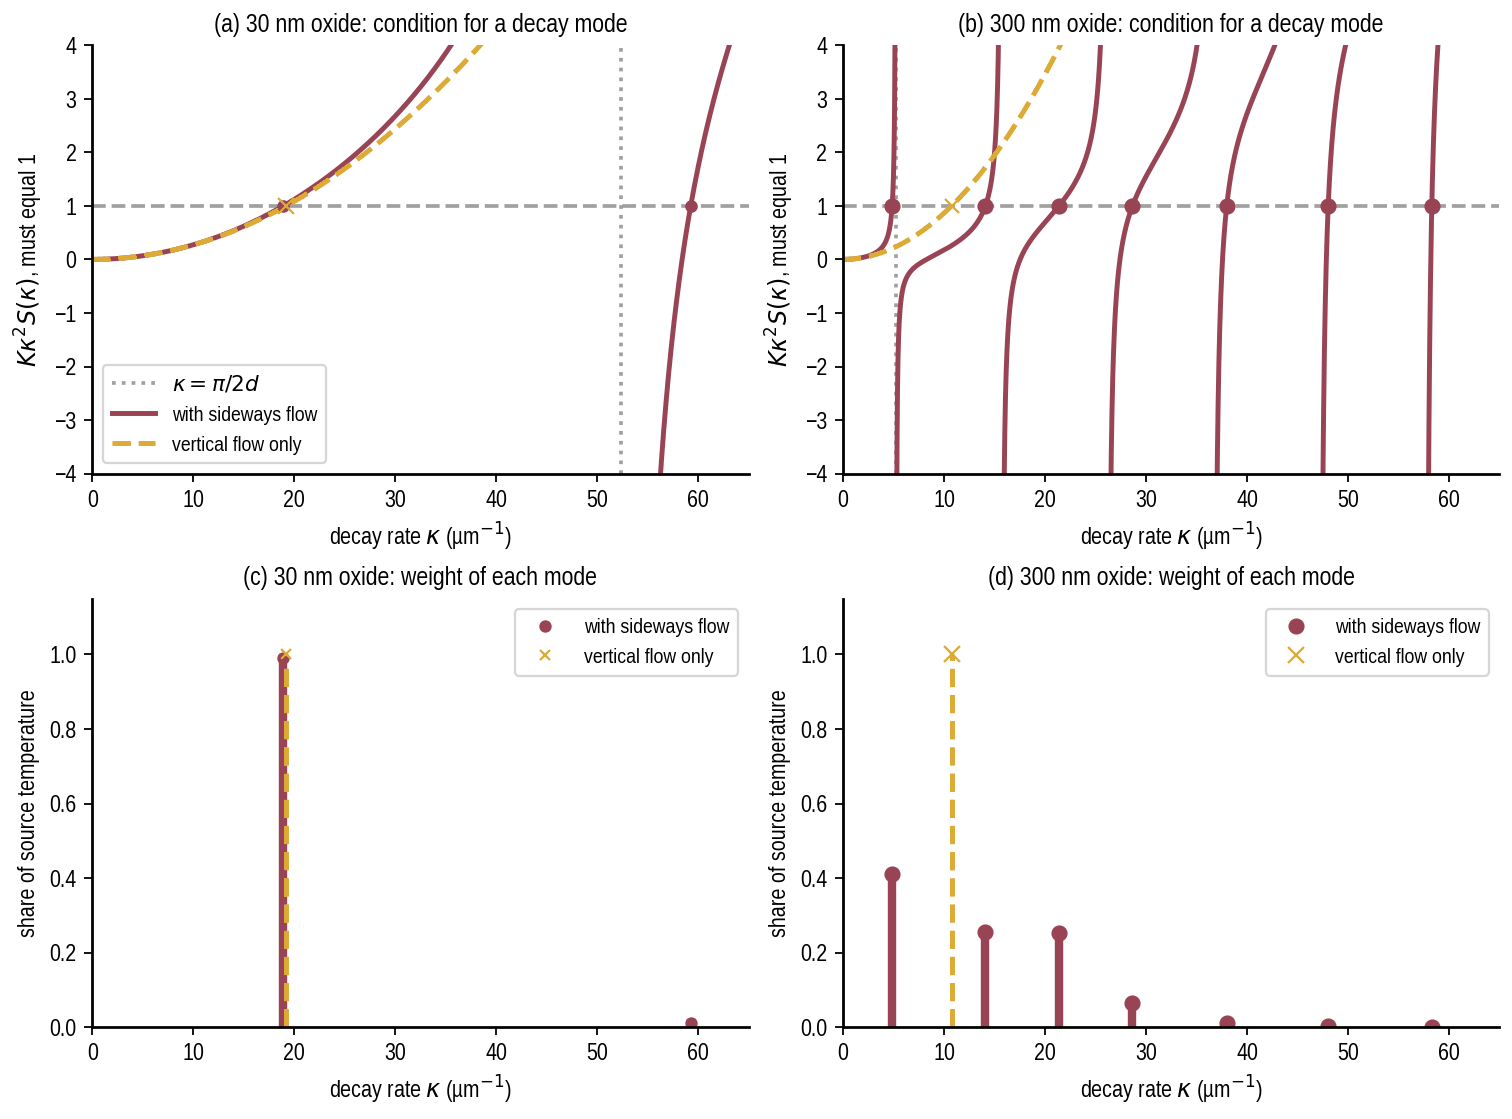

**Figure 1. Decay modes of a heated MoS₂ monolayer on SiO₂.** (a, b) Graphical solution of $K\kappa^2S(\kappa)=1$ for temperature modes $e^{-\kappa x}$ at distance $x$ from a line source. Here $S=1/G+\tan(\kappa d)/(k_\mathrm{ox}\kappa)$, with oxide thickness $d$, film sheet conductance $K=30.75$ nW/K, interface conductance $G=15$ MW m⁻² K⁻¹ and oxide conductivity $k_\mathrm{ox}=1.4$ W m⁻¹ K⁻¹ (rough typical values). (c, d) Share of each mode in the film temperature at the source. Yellow: heat crosses the oxide only vertically. The model is continuum heat conduction above an isothermal sink.

Sideways flow in the oxide replaces the single decay rate of the vertical-flow model by a series of rates, one for each crossing of the level 1. The first crossing must lie left of the dotted line, where $\tan\kappa d$ diverges. On 30 nm of oxide the yellow cross also lies well left of this line, and the two models nearly agree. A tenfold thicker oxide moves the line to a tenth of its former $\kappa$, past the yellow cross. The slowest mode is then pinned just below $\pi/2d$, a limit set by the oxide thickness alone.

The crossings also encode the shares: each is proportional to $1/(\kappa^2 m)$, where $m$ is the slope of the red curve at level 1. In Fig. 1b, $\kappa^2$ roughly doubles from the second crossing to the third, but the curve flattens by a similar factor; the corresponding stems in Fig. 1d are therefore almost equally high. Such substantial faster modes make the profile steep near the source. Its initial relative decay rate is the share-weighted mean of $\kappa$, about 13 µm⁻¹ from Fig. 1d. The yellow stem stands between this value and the slowest rate: on thick oxide, vertical flow alone predicts too gentle a fall beside the source and too steep a fall far away.